\section*{Dimer fraction of a cracked group-V beam at fixed atom flux}

I want the fraction $x$ of group-V atoms that leave a cracker bound in dimers, expressed through the cracker temperature and the total atom flux. The supply fixes how many atoms leave per second, and the partial pressures of dimers and tetramers take the values that carry this number through the exit. I therefore need two relations between the two pressures. Chemical equilibrium gives one, and the kinetic theory of effusion gives the other.

\subsection*{Premises and conventions}

I write X for the element, $m$ for the mass of one atom, $k$ for Boltzmann's constant and $R=N_A k$ for the gas constant. The index $i=2,4$ counts the atoms in a molecule.

\begin{enumerate}
\item[P1.] The gas behind the exit is an ideal mixture of X$_2$ and X$_4$ and contains no other species. Translation is classical, the molecular masses are $m_i=im$, and the partial pressures and number densities are related by $p_i=n_ikT$.
\item[P2.] Contact with the walls of the hot zone keeps this gas in thermal and chemical equilibrium at the temperature $T$. The reaction is written $\mathrm{X}_4\rightleftharpoons 2\,\mathrm{X}_2$, and reaction quantities refer to one mole of tetramers dissociated.
\item[P3.] The exit is a circular opening of radius $a$ in a wall of zero thickness. The molecules that reach it from inside carry the equilibrium distribution of P2, uniformly over the opening. They pass through and fly on without collisions, and none returns.
\item[P4.] The state is steady. The supply delivers $Q>0$ atoms per unit time, none accumulates on the walls, and all leave through the exit. The total atom flux through the exit area, $\Phi=Q/(\pi a^2)$, is thus a prescribed quantity.
\end{enumerate}

The flux $\Phi$ counts atoms per unit area and time, whereas the fluxes $J_i$ count molecules per unit area and time. With this convention
\begin{equation}
\Phi=2J_2+4J_4,\qquad x=\frac{2J_2}{\Phi},\qquad 1-x=\frac{4J_4}{\Phi}.
\label{eq:def}
\end{equation}

\subsection*{The equilibrium condition}

In an ideal mixture the chemical potential per molecule is
\begin{equation}
\mu_i=\mu_i^\circ(T)+kT\ln\frac{p_i}{p^\circ},
\label{eq:mu}
\end{equation}
where $p^\circ$ is a fixed standard pressure. Dissociating one tetramer at constant temperature and pressure changes the Gibbs energy by $2\mu_2-\mu_4$. In equilibrium the Gibbs energy is stationary, so $2\mu_2=\mu_4$. Inserting \eqref{eq:mu} and collecting the logarithms, I obtain
\begin{equation}
kT\ln\frac{p_2^2}{p_4\,p^\circ}=-\left(2\mu_2^\circ-\mu_4^\circ\right).
\end{equation}
The standard Gibbs energy of reaction is $N_A(2\mu_2^\circ-\mu_4^\circ)=\Delta_rH^\circ-T\Delta_rS^\circ$, with $\Delta_rH^\circ$ and $\Delta_rS^\circ$ the standard enthalpy and entropy of reaction. Exponentiation gives the law of mass action,
\begin{equation}
\frac{p_2^2}{p_4}=K(T),\qquad
K=p^\circ\exp\left(\frac{\Delta_rS^\circ}{R}-\frac{\Delta_rH^\circ}{RT}\right).
\label{eq:K}
\end{equation}
In this convention $K$ has the dimension of a pressure.

\subsection*{The flux of each species}

By P1 and P2 the number of molecules of species $i$ per unit volume and per unit volume of velocity space is the Maxwell distribution
\begin{equation}
f_i(v)=n_i\left(\frac{m_i}{2\pi kT}\right)^{3/2}\exp\left(-\frac{m_iv^2}{2kT}\right).
\end{equation}
Let $\theta$ be the angle between the velocity and the outward normal of the exit. A molecule with this velocity crosses an area element $dA$ within the time $dt$ if it lies in an oblique cylinder of volume $v\cos\theta\,dA\,dt$. The element of velocity space is $v^2\,dv\,d\Omega$, so by P3 the flux per unit solid angle is
\begin{equation}
\frac{dJ_i}{d\Omega}=\cos\theta\int_0^\infty v^3f_i(v)\,dv .
\end{equation}
The substitution $w=m_iv^2/(2kT)$ reduces the speed integral to an elementary one:
\begin{equation}
\int_0^\infty v^3e^{-m_iv^2/(2kT)}\,dv
=2\left(\frac{kT}{m_i}\right)^2\int_0^\infty w\,e^{-w}\,dw
=2\left(\frac{kT}{m_i}\right)^2 .
\end{equation}
Multiplying by the prefactor of $f_i$ and using $n_ikT=p_i$, I find the cosine law
\begin{equation}
\frac{dJ_i}{d\Omega}=\frac{\cos\theta}{\pi}\,\frac{p_i}{\sqrt{2\pi m_ikT}} .
\label{eq:cos}
\end{equation}
Over the outward hemisphere the integral of $\cos\theta$ is $2\pi\int_0^{\pi/2}\cos\theta\sin\theta\,d\theta=\pi$. No molecule returns, so the net flux equals the outward flux, which is the Hertz--Knudsen expression
\begin{equation}
J_i=\frac{p_i}{\sqrt{2\pi m_ikT}} .
\label{eq:HK}
\end{equation}

\subsection*{The atom balance}

I insert \eqref{eq:HK} into \eqref{eq:def} with $m_2=2m$ and $m_4=4m$:
\begin{equation}
\Phi=\frac{2p_2}{\sqrt{2\pi(2m)kT}}+\frac{4p_4}{\sqrt{2\pi(4m)kT}}
=\frac{\sqrt2\,p_2+2p_4}{\sqrt{2\pi mkT}} .
\end{equation}
Each species enters with the weight $\sqrt i$, because a molecule carries $i$ atoms and its mean speed is proportional to $1/\sqrt i$. I now define a pressure $S$ that is fixed by the prescribed flux and the temperature, and the balance becomes
\begin{equation}
S\equiv\Phi\sqrt{2\pi mkT},\qquad \sqrt2\,p_2+2p_4=S .
\label{eq:S}
\end{equation}
The first term of the sum is the share of the dimers in the atom flux and the second is the share of the tetramers. By \eqref{eq:def} these terms equal $xS$ and $(1-x)S$, so
\begin{equation}
p_2=\frac{xS}{\sqrt2},\qquad p_4=\frac{(1-x)S}{2}.
\label{eq:p}
\end{equation}
Both pressures are positive if and only if $0<x<1$, which is the interval in which I look for a solution.

\subsection*{Solving for the dimer fraction}

The pressures \eqref{eq:p} satisfy the atom balance for any $x$. The law of mass action \eqref{eq:K} selects the value:
\begin{equation}
K=\frac{x^2S^2/2}{(1-x)S/2}=\frac{x^2}{1-x}\,S .
\end{equation}
The two factors of $1/2$ cancel. Flux and temperature thus enter through a single dimensionless ratio, which I write as
\begin{equation}
s\equiv\frac{S}{K}=\frac{\Phi}{\Phi_K},\qquad
\Phi_K\equiv\frac{K}{\sqrt{2\pi mkT}},
\label{eq:s}
\end{equation}
and the equation for $x$ is
\begin{equation}
s\,x^2=1-x .
\label{eq:quad}
\end{equation}
The polynomial $sx^2+x-1$ equals $-1$ at $x=0$ and $s>0$ at $x=1$, and it increases strictly in between. It therefore has one and just one zero in the allowed interval. Of the two roots $(-1\pm\sqrt{1+4s})/(2s)$, the one with the lower sign is negative, and I keep the other. Multiplying its numerator and denominator by $\sqrt{1+4s}+1$ gives
\begin{equation}
x=\frac{\sqrt{1+4s}-1}{2s}=\frac{4s}{2s\left(\sqrt{1+4s}+1\right)} .
\label{eq:root}
\end{equation}
After cancelling $2s$ I have the result, valid under P1--P4:
\begin{equation}
\boxed{\;x=\frac{2}{1+\sqrt{1+4S/K}},\qquad S=\Phi\sqrt{2\pi mkT}\;}
\label{eq:result}
\end{equation}
Here $m$ is the atomic mass and $K=p_2^2/p_4$.

\subsection*{Dependence on flux and temperature}

For $s<1/4$ I expand $\sqrt{1+4s}=1+2s-2s^2+4s^3-\dots$ in the first form of \eqref{eq:root}. For large $s$ I write the same root as $2\sqrt s\,\sqrt{1+1/(4s)}$. The two limits are
\begin{equation}
x=1-s+2s^2+O(s^3)\quad(s\to0),\qquad
x=\frac{1}{\sqrt s}-\frac{1}{2s}+O(s^{-3/2})\quad(s\to\infty).
\label{eq:limits}
\end{equation}
At low flux the fraction of atoms left in tetramers is therefore $\Phi/\Phi_K$ to leading order. At high flux the atom flux carried by dimers approaches $\sqrt{\Phi\,\Phi_K}$ in the sense that their ratio tends to one. Between the limits, \eqref{eq:quad} gives $x=1/2$ at $s=2$.

For the slope at any $s$ I take the logarithm of \eqref{eq:quad}, $\ln s=\ln(1-x)-2\ln x$, and differentiate:
\begin{equation}
\frac{d\ln s}{dx}=-\frac{1}{1-x}-\frac{2}{x}=-\frac{2-x}{x(1-x)},
\qquad
\frac{dx}{d\ln s}=-\frac{x(1-x)}{2-x}<0 .
\label{eq:slope}
\end{equation}
At fixed temperature $s$ is proportional to $\Phi$, so the dimer fraction falls as the flux rises. A required fraction $x_*$ is consequently reached or exceeded when
\begin{equation}
\frac{\Phi}{\Phi_K}\le\frac{1-x_*}{x_*^2}.
\label{eq:target}
\end{equation}
The dimer flux itself still rises with the supply, since \eqref{eq:slope} gives
\begin{equation}
\left(\frac{\partial\ln(x\Phi)}{\partial\ln\Phi}\right)_T=1-\frac{1-x}{2-x}=\frac{1}{2-x},
\end{equation}
which lies between $1/2$ and $1$.

At fixed flux the temperature acts through both $S$ and $K$. The first is proportional to $\sqrt T$, and the second obeys the van 't Hoff equation $d\ln K/dT=\Delta_rH^\circ/(RT^2)$. Hence $\partial\ln s/\partial T=1/(2T)-\Delta_rH^\circ/(RT^2)$, and the chain rule with \eqref{eq:slope} yields
\begin{equation}
\left(\frac{\partial x}{\partial T}\right)_\Phi
=\frac{x(1-x)}{2-x}\left(\frac{\Delta_rH^\circ}{RT^2}-\frac{1}{2T}\right).
\label{eq:dT}
\end{equation}
Heating at fixed atom flux raises the dimer fraction whenever $\Delta_rH^\circ>RT/2$.

\subsection*{The gas inside and the beam outside}

The fraction $x$ describes the flux. The fraction of atoms bound in dimers in the gas behind the exit is a different quantity, which I call $y$. From \eqref{eq:p},
\begin{equation}
y=\frac{2p_2}{2p_2+4p_4}=\frac{x}{x+\sqrt2\,(1-x)},
\qquad
\frac{x}{1-x}=\sqrt2\,\frac{y}{1-y}.
\end{equation}
The beam is richer in dimers than the gas that feeds it, and the factor $\sqrt2$ is the ratio of the two mean speeds. The total pressure behind the exit follows from the same pair of equations:
\begin{equation}
P=p_2+p_4=S\left(\frac{x}{\sqrt2}+\frac{1-x}{2}\right).
\label{eq:P}
\end{equation}

By \eqref{eq:cos} both species have the same angular distribution, and by P3 they travel in straight lines. The atom flux arriving directly from the exit at any surface element therefore has the dimer fraction $x$. To find its magnitude I take an element on the axis, facing the exit at a distance $L$. A ring of the opening with radius $r$ lies at the distance $\sqrt{L^2+r^2}$, and the cosines at emission and at arrival both equal $L/\sqrt{L^2+r^2}$. Summing over the rings gives
\begin{equation}
\Phi_{\mathrm{sub}}=\frac{\Phi}{\pi}\int_0^a\frac{L^2}{(L^2+r^2)^2}\,2\pi r\,dr
=\Phi\,\frac{a^2}{a^2+L^2}.
\label{eq:sub}
\end{equation}

To compare the mean free path with the size of the opening, I model all molecules as hard spheres of one diameter $d$. In a Maxwellian mixture the mean relative speed of species $i$ and $j$ is $\bar v_i\sqrt{1+m_i/m_j}$, where $\bar v_i$ is the mean speed of species $i$. Dividing $\bar v_i$ by the collision rate gives the mean free path $\ell_i$. The mass ratio is at most $2$, so
\begin{equation}
\ell_i=\frac{1}{\pi d^2\sum_j n_j\sqrt{1+m_i/m_j}}
\;\ge\;\ell_{\min}\equiv\frac{kT}{\sqrt3\,\pi d^2P}.
\label{eq:mfp}
\end{equation}
I adopt $\ell_{\min}/(2a)>10$ as my working criterion for applying P3.

\subsection*{Numerical illustration: As$_4$ cracked at $1200$ K}

I take $T=1200$~K, the atomic mass $m=74.92$~amu and an atom flux $\Phi=10^{17}$~cm$^{-2}$\,s$^{-1}$ through an exit of radius $a=5$~mm. By \eqref{eq:sub}, a substrate on the axis at $L=10$~cm receives $2.49 \times 10^{14}$ atoms per cm$^2$ and second.

For the reaction $\mathrm{As}_4\rightleftharpoons2\,\mathrm{As}_2$ I use a model with the assumed, temperature-independent parameters $\Delta_rH^\circ=220$~kJ/mol and $\Delta_rS^\circ=140$~J/(mol\,K), referred to $p^\circ=100$~kPa, and an assumed collision diameter $d=0.5$~nm. The fractions, pressures and lengths that follow from them are results of this model and are not measured properties of arsenic.

Equations \eqref{eq:K} and \eqref{eq:S} give $K=545$~Pa and $S=0.114$~Pa. The flux scale in \eqref{eq:s} is $\Phi_K=4.79 \times 10^{20}$~cm$^{-2}$\,s$^{-1}$, and the ratio is $s=2.09 \times 10^{-4}$. The result \eqref{eq:result} then reads
\begin{equation}
x=0.99979,\qquad 1-x=2.09 \times 10^{-4}.
\end{equation}
The tetramer share $1-x$ agrees with the leading term $s$ from \eqref{eq:limits} to better than one part in a thousand. By \eqref{eq:p} the pressures behind the exit are $p_2=0.0805$~Pa and $p_4=1.19 \times 10^{-5}$~Pa. Equations \eqref{eq:P} and \eqref{eq:mfp} give $\ell_{\min}=151$~mm, which is $15.1$ times the exit diameter, so my criterion for P3 is met.

Dividing \eqref{eq:dT} by $1-x$, I find that the tetramer share falls at a relative rate of $0.0180$ per kelvin of heating. To see how far the cracker can be cooled at this flux, I solve \eqref{eq:target} as an equality for the temperature, with $K(T)$ from \eqref{eq:K}. The dimer fraction of the model drops to $0.99$ at $1017$~K and to $1/2$ at $843$~K, and the criterion $\ell_{\min}/(2a)>10$ holds at both temperatures.

The plot below shows the dimer fraction \eqref{eq:result} against the cracker temperature for $\Phi=10^{17}$~cm$^{-2}$\,s$^{-1}$ and for two lower fluxes, with the assumed $\Delta_rH^\circ=220$~kJ/mol and $\Delta_rS^\circ=140$~J/(mol\,K) held fixed. Heating carries the beam from mostly tetramers to almost pure dimers, and a lower flux moves this transition to lower temperatures. The vertical lines mark the two temperatures just found, $843$~K and $1017$~K, which belong to the highest flux.

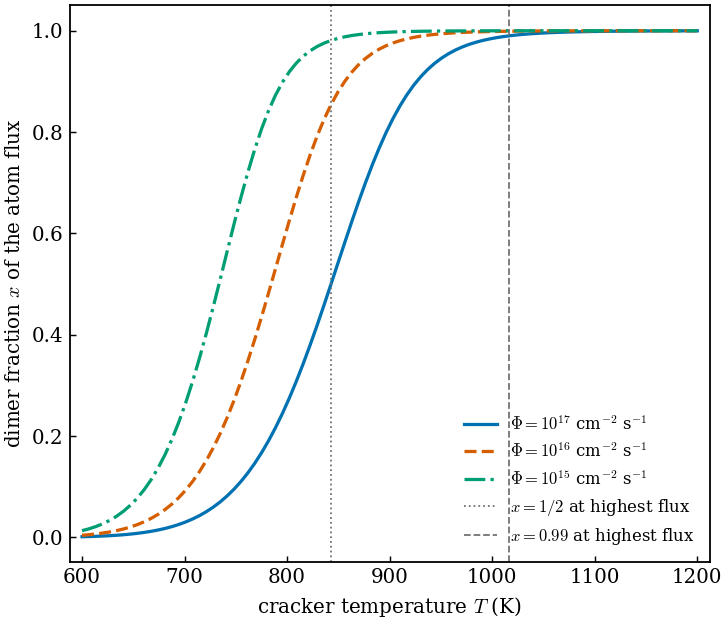

